\section*{The shutter and the claim}

\textbf{Lecturer.} Two identical single-mode fibres face each other through a linear, lossless lens relay. A microshutter moves in the plane between them where the beam has its waist. The wavelength is 1064~nm and the waist radius is $w$ = 10~$\mu$m, where $w$ is the distance from the axis at which the intensity has fallen to $1/e^2$ of its peak. The shutter is a thin opaque plate with a straight edge parallel to $y$. It covers $x<X$ and leaves $x>X$ open, so $X=0$ blocks half the beam and a larger $X$ blocks more. My claim is
\begin{equation}
\eta(X)=P(X)^2,\qquad P(X)=\frac12\,\mathrm{erfc}\!\left(\frac{\sqrt2\,X}{w}\right).
\label{claim}
\end{equation}
Here $P$ is the fraction of the incident power that passes the edge, and $\eta$ is the fraction that ends up guided in the receiving fibre. The error functions are $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-u^2}du$ and $\mathrm{erf}(z)=1-\mathrm{erfc}(z)$.

\textbf{Student.} I don't believe the square. At $X=0$ half the power passes, which is a loss of 3.01~dB. Your formula gives a quarter, which is 6.02~dB. The relay is lossless, so where is the other quarter?

\textbf{Lecturer.} It reaches the fibre in a shape that the fibre does not guide. I will show this in two ways. The first computes what enters the guided mode. The second computes what misses it and subtracts.

\section*{First derivation: projection on the guided mode}

\textbf{Lecturer.} Take the guided mode of each fibre as Gaussian. At the waist the phase is flat, and the incident field, scaled to unit power, is
\begin{equation}
\psi(x,y)=\sqrt{\frac{2}{\pi}}\;\frac1w\;e^{-(x^2+y^2)/w^2}.
\label{psi}
\end{equation}

\textbf{Student.} Let me check the scale. The integral of $e^{-2x^2/w^2}$ over all $x$ is $w\sqrt{\pi/2}$, and the one over $y$ is the same. Their product is $\pi w^2/2$, and the prefactor of $|\psi|^2$ is $2/(\pi w^2)$. The total is 1.

\textbf{Lecturer.} Good. The thin opaque edge leaves the field unchanged where it is open and sets it to zero where it is covered. With the unit step $\Theta$, the field just behind the shutter is $\Theta(x-X)\,\psi$. Its power follows once the $y$ integral is done:
\begin{equation}
P=\sqrt{\frac2\pi}\,\frac1w\int_X^\infty e^{-2x^2/w^2}dx
=\frac1{\sqrt\pi}\int_s^\infty e^{-u^2}du=\frac12\,\mathrm{erfc}(s),
\label{P}
\end{equation}
with $u=\sqrt2\,x/w$ and $s=\sqrt2\,X/w$. That is the passed power in the claim.

\textbf{Student.} Fine. Now the relay puts this light on the fibre core, and the core collects it. That gives $\eta=P$.

\textbf{Lecturer.} That treats the fibre as a bucket. A single-mode fibre guides one field shape. Call it $g$, with unit power, and write
\begin{equation}
\langle g,f\rangle=\int\!\!\int g^*(x,y)\,f(x,y)\,dx\,dy .
\label{inner}
\end{equation}
Split the field $f$ that arrives at the fibre face into $f=a\,g+r$, with $r$ orthogonal to $g$. Taking the inner product of both sides with $g$ gives $a=\langle g,f\rangle$. The part $a\,g$ is guided and carries the power $|a|^2$. The part $r$ is not guided and is lost from the fibre.

\textbf{Student.} Then you need the field at the fibre face. There the cut beam has gone through lenses and has diffracted. You can't just use the field at the shutter.

\textbf{Lecturer.} I can, because the relay preserves inner products. It is linear and lossless, so for any two fields $f_1$ and $f_2$ and any angle $\alpha$ it keeps the power of $f_1+e^{i\alpha}f_2$. That power is
\begin{equation}
\langle f_1,f_1\rangle+\langle f_2,f_2\rangle
+2\,\mathrm{Re}\left(e^{i\alpha}\langle f_1,f_2\rangle\right).
\label{polar}
\end{equation}
The first two terms are powers, so they are kept as well. Hence the last term is kept for every $\alpha$. The choice $\alpha=0$ fixes the real part of $\langle f_1,f_2\rangle$, and $\alpha=\pi/2$ fixes the imaginary part.

\textbf{Student.} So you trace the guided mode back to the shutter plane and take the overlap there.

\textbf{Lecturer.} Yes. And ``matched'' means that the traced-back mode is $\psi$ itself, up to a constant phase. That phase drops out of $|a|^2$, so I set it to zero. The amplitude is
\begin{equation}
a=\int_{-\infty}^{\infty}\!\!dy\int_{-\infty}^{\infty}\!\!dx\;\psi^*\,\Theta(x-X)\,\psi
=\int_{-\infty}^{\infty}\!\!dy\int_X^\infty\!\!dx\;|\psi|^2=P .
\label{a}
\end{equation}
The coupled power is its square,
\begin{equation}
\eta=|a|^2=P^2=\frac14\,\mathrm{erfc}^2\!\left(\frac{\sqrt2\,X}{w}\right).
\label{first}
\end{equation}

\textbf{Student.} That looks like sleight of hand. $P$ is a power, and you call it an amplitude and square it.

\textbf{Lecturer.} Both are pure numbers, since the incident power is 1. They agree because $\psi$ enters the overlap twice, once as the light and once as the mode that receives it. The edge cuts the product $\psi^*\psi$, and the integral of that product over the open side is the passed fraction.

\textbf{Student.} Let me try to break it. Remove the shutter and put in a uniform grey filter that passes half the power. By your rule that should also cost a quarter.

\textbf{Lecturer.} Work it out. The filter multiplies the field by $1/\sqrt2$ everywhere. Then $a=\langle\psi,\psi\rangle/\sqrt2=1/\sqrt2$ and $\eta=1/2$. The filter keeps the shape of the beam, so all the light it passes is guided. The half-closed shutter passes the same power but changes the shape, and its amplitude is $1/2$.

\textbf{Student.} Another attempt. Cover the left half and I get a quarter. Cover the right half and I get a quarter by symmetry. Open both halves and I should get a half, but an open shutter gives 1.

\textbf{Lecturer.} You added powers. The two halves feed the same mode, so their amplitudes add. For a general edge position the open side gives $P$ and the covered side would give $1-P$. Together they give
\begin{equation}
\left[P+(1-P)\right]^2=P^2+(1-P)^2+2P(1-P)=1 .
\label{babinet}
\end{equation}
The cross term is interference. At $X=0$ it is $1/2$, which is what your sum left out.

\section*{Second derivation: counting the light that misses}

\textbf{Student.} I accept the algebra, but my first question stands. I want to see the missing quarter itself.

\textbf{Lecturer.} Then we count it. The Hermite--Gauss functions form a complete orthonormal set. In the scaled coordinate $u=\sqrt2\,x/w$ they are
\begin{equation}
\phi_n(u)=\frac{H_n(u)\,e^{-u^2/2}}{\sqrt{2^n\,n!\,\sqrt\pi}},\qquad n=0,1,2,\dots
\label{phi}
\end{equation}
The $x$ profile of the beam is $\phi_0$, since $\phi_0^2$ is proportional to $e^{-u^2}=e^{-2x^2/w^2}\,e^{+u^2-u^2}\,e^{\,2x^2/w^2-u^2}$, and $u^2=2x^2/w^2$.

\textbf{Student.} The last factors are all 1, so that says $\phi_0^2\propto e^{-2x^2/w^2}$, the intensity profile. What about $y$?

\textbf{Lecturer.} The edge is parallel to $y$, so the $y$ profile stays Gaussian. By orthogonality no mode with a higher order in $y$ is excited. The amplitudes behind the edge are therefore
\begin{equation}
c_n=\int_s^\infty \phi_n(u)\,\phi_0(u)\,du .
\label{cn}
\end{equation}
Parseval's theorem says that the powers in the modes add up to the passed power, $\sum_{n\ge0}c_n^2=P$. The matched fibre guides the mode $n=0$. So
\begin{equation}
\eta=P-S,\qquad S=\sum_{n=1}^\infty c_n^2 .
\label{balance}
\end{equation}

\textbf{Student.} But $\eta$ is $c_0^2$, and $c_0$ is your old overlap. You are about to run the first proof again.

\textbf{Lecturer.} I will not evaluate $c_0$ at all. I compute $S$ from the modes with $n\ge1$. The Rodrigues formula, $H_n e^{-u^2}=(-1)^n\,d^n e^{-u^2}/du^n$, gives
\begin{equation}
H_n(u)\,e^{-u^2}=-\frac{d}{du}\left[H_{n-1}(u)\,e^{-u^2}\right],\qquad n\ge1 .
\label{rod}
\end{equation}
The integrand of $c_n$ is thus a derivative. Its upper limit gives zero, and the lower one leaves
\begin{equation}
c_n=\frac{H_{n-1}(s)\,e^{-s^2}}{\sqrt{\pi\,2^n\,n!}} .
\label{cnres}
\end{equation}

\textbf{Student.} So each lost amplitude depends on the beam at the edge. Now you must sum infinitely many squares.

\textbf{Lecturer.} Set $m=n-1$. Then $2^n\,n!=2\,(m+1)\,2^m\,m!$, and
\begin{equation}
S=\frac{e^{-2s^2}}{2\pi}\sum_{m=0}^\infty\frac{H_m(s)^2}{2^m\,m!}\,\frac1{m+1} .
\label{Ssum}
\end{equation}
Replace $1/(m+1)$ by $\int_0^1t^m\,dt$. All terms are nonnegative, so sum and integral may be exchanged. Mehler's formula with equal arguments, for $0\le t<1$, is
\begin{equation}
\sum_{m=0}^\infty\frac{H_m(s)^2}{2^m\,m!}\,t^m
=\frac{1}{\sqrt{1-t^2}}\,\exp\!\left(\frac{2s^2t}{1+t}\right).
\label{mehler}
\end{equation}
The exponents combine as $-2s^2+2s^2t/(1+t)=-2s^2/(1+t)$. Hence
\begin{equation}
S=\frac1{2\pi}\int_0^1\frac{e^{-2s^2/(1+t)}}{\sqrt{1-t^2}}\,dt .
\label{St}
\end{equation}

\textbf{Student.} At $s=0$ I can do that one. The integral is $\arcsin 1=\pi/2$, so $S=1/4$. There is my missing quarter.

\textbf{Lecturer.} It sits in the higher modes. For other edge positions, substitute $t=(1-v^2)/(1+v^2)$. Then $1+t=2/(1+v^2)$ and $\sqrt{1-t^2}=2v/(1+v^2)$, while $dt=-4v\,dv/(1+v^2)^2$. The limits $t=0$ and $t=1$ become $v=1$ and $v=0$, so
\begin{equation}
S(s)=\frac1\pi\int_0^1\frac{e^{-s^2(1+v^2)}}{1+v^2}\,dv .
\label{Sv}
\end{equation}

\textbf{Student.} That still has no closed form that I can see.

\textbf{Lecturer.} Differentiate with respect to $s$. The factor $-2s(1+v^2)$ comes down and cancels the denominator:
\begin{equation}
\frac{dS}{ds}=-\frac{2s}{\pi}\,e^{-s^2}\int_0^1e^{-s^2v^2}dv
=-\frac{1}{\sqrt\pi}\,e^{-s^2}\,\mathrm{erf}(s).
\label{dS}
\end{equation}
The second step uses $s\int_0^1e^{-s^2v^2}dv=(\sqrt\pi/2)\,\mathrm{erf}(s)$, which holds for either sign of $s$.

\textbf{Student.} The derivative of $\mathrm{erf}(s)$ is $(2/\sqrt\pi)\,e^{-s^2}$. So the right-hand side is $-\frac14$ times the derivative of $\mathrm{erf}^2(s)$.

\textbf{Lecturer.} Now integrate from $s=0$, where you found $S=1/4$. With $\mathrm{erf}(s)=1-2P$ the result is
\begin{equation}
S=\frac{1-\mathrm{erf}^2(s)}4=\frac{(1-\mathrm{erf}\,s)(1+\mathrm{erf}\,s)}{4}=P\,(1-P).
\label{Sres}
\end{equation}
Put this into the balance (\ref{balance}):
\begin{equation}
\eta=P-P(1-P)=P^2 .
\label{second}
\end{equation}

\textbf{Student.} So of the light that passes, a fraction $1-P$ goes to waste, and that is also the fraction the plate blocked.

\textbf{Lecturer.} Yes. The edge takes its toll twice: the plate removes $1-P$ of the incident power, and the change of shape removes $1-P$ of what is left.

The fraction of the incident power that passes the edge, $P$, is plotted against the edge position $X$ together with its guided part $\eta$ and its unguided part $S$, for a shutter at the waist with $w$ = 10~$\mu$m. The unguided part is largest at $X=0$, where it equals the guided part, and it falls off on both sides.

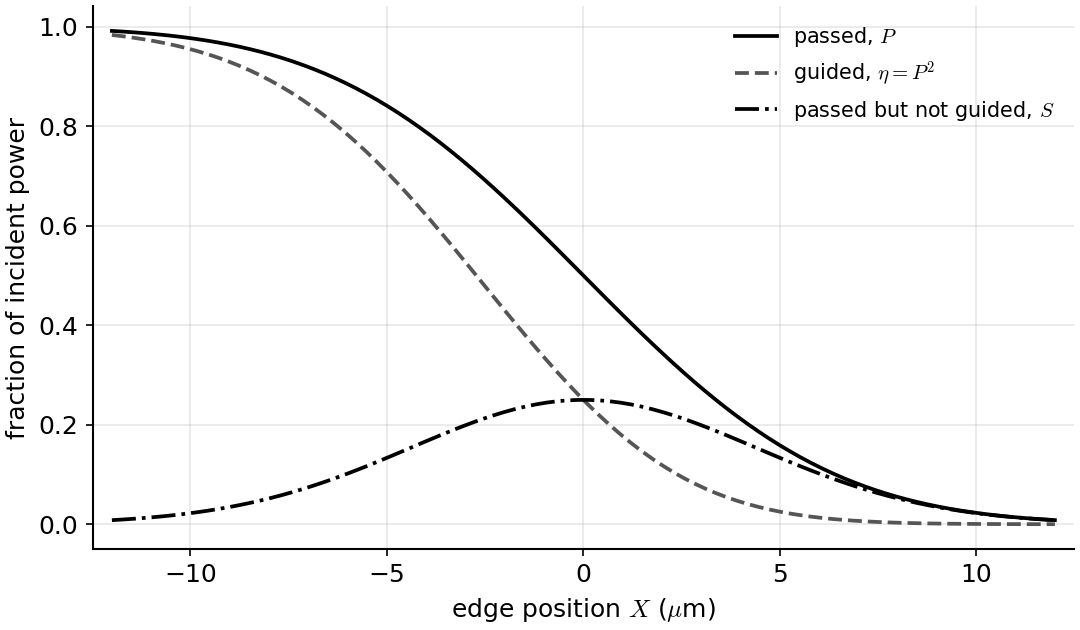

\section*{Using the law}

\textbf{Student.} Give me numbers for this fibre.

\textbf{Lecturer.} Take edges at $X=0$ and at 5~$\mu$m on either side. Since $-10\log_{10}P^2=2\,(-10\log_{10}P)$, the loss in decibels doubles in every row.

\begin{center}
\begin{tabular}{ccccc}
$X$ ($\mu$m) & $P$ & $\eta$ & passed, loss (dB) & coupled, loss (dB)\\
\hline
$-$5 & 0.841 & 0.708 & 0.750 & 1.50\\
0 & 0.500 & 0.250 & 3.01 & 6.02\\
5 & 0.159 & 0.0252 & 8.00 & 16.0
\end{tabular}
\end{center}

\textbf{Student.} If I use the shutter as a displacement sensor, I would park the edge at $X=0$, where the beam is brightest and the signal steepest.

\textbf{Lecturer.} That holds for a detector that collects all the passed light. Its slope is $|dP/dX|=\sqrt{2/\pi}\,e^{-s^2}/w$, which peaks at $s=0$. For the fibre, differentiate $\eta=P^2$ twice with respect to $s$:
\begin{equation}
\frac{d\eta}{ds}=-\frac{e^{-s^2}\,\mathrm{erfc}(s)}{\sqrt\pi},\qquad
\frac{d^2\eta}{ds^2}=\frac{2e^{-s^2}}{\pi}\left[e^{-s^2}+\sqrt\pi\,s\,\mathrm{erfc}(s)\right].
\label{slope}
\end{equation}
The bracket is positive for $s\ge0$. For $s<0$ its derivative, $\sqrt\pi\,\mathrm{erfc}(s)-4s\,e^{-s^2}$, is positive. It comes from negative values at large negative $s$, so it has a single zero, and there the slope is steepest.

\textbf{Student.} So the best point lies at negative $X$, with less than half the beam blocked. How far out?

\textbf{Lecturer.} The zero is at a distance of 2.53~$\mu$m from the half-blocking position. The slope there has the magnitude 0.0974 per $\mu$m. The detector that collects everything reaches 0.0798 per $\mu$m at its own best point, which is less.

\textbf{Student.} You gave me a wavelength at the start and never used it.

\textbf{Lecturer.} With $w$ given, the law at the waist does not contain it. It enters if the shutter sits a distance $d$ along the axis from the waist. For a paraxial Gaussian beam the radius there is
\begin{equation}
w_d=w\sqrt{1+\frac{d^2}{z_R^2}},\qquad z_R=\frac{\pi w^2}{\lambda},
\label{wd}
\end{equation}
with the vacuum wavelength $\lambda$ and free space between the lenses. Here $z_R$ is 295~$\mu$m.

\textbf{Student.} Off the waist the wavefront is curved. That should spoil the overlap.

\textbf{Lecturer.} The traced-back mode has the same curvature, since the fibres stay matched. In $\psi^*\psi$ the phase cancels, and the overlap is again the passed fraction. So $\eta=P^2$ holds with $w_d$ in place of $w$. For $d$ = 200~$\mu$m the radius is 12.1~$\mu$m. An edge at $X$ = 5~$\mu$m then costs 13.8~dB instead of 16.0~dB. Half blocking still costs 6.02~dB, because $X=0$ gives $P=1/2$ for any radius.

\section*{What each route assumes}

\textbf{Student.} Before I go: which premises do the two proofs share, and where do they part?

\textbf{Lecturer.} They share five.
\begin{itemize}
\item The light is a scalar field in one polarisation.
\item The edge passes the field unchanged on the open side and gives zero on the covered side.
\item The relay is linear and lossless, and the fibre faces do not reflect.
\item The receiving fibre guides one mode, and light orthogonal to it is lost.
\item That mode, traced back to the shutter, equals the incident field up to a constant phase.
\end{itemize}

\textbf{Student.} And the first route by itself?

\textbf{Lecturer.} It evaluates the guided amplitude directly. The step $a=P$ uses the matching and the sharp edge, but no particular beam shape. The Gaussian enters when $P$ is written as an error function. So for another matched mode, $\eta=P^2$ stays and the formula for $P$ changes.

\textbf{Student.} The second route seems to need more.

\textbf{Lecturer.} It needs the Gaussian from the start, because the Rodrigues and Mehler formulas belong to the Hermite--Gauss set. It also needs that set to be complete, so that the mode powers add up to $P$. In return it never evaluates the overlap with the guided mode. It finds $\eta$ as a remainder, and it shows where the lost light is.

\textbf{Student.} So if I had made a mistake in the guided amplitude, the power balance would have caught it.

\textbf{Lecturer.} Yes. The first route gives $P^2$ in the guided mode and the second gives $P(1-P)$ outside it. Their sum is $P$, the power that passed the edge.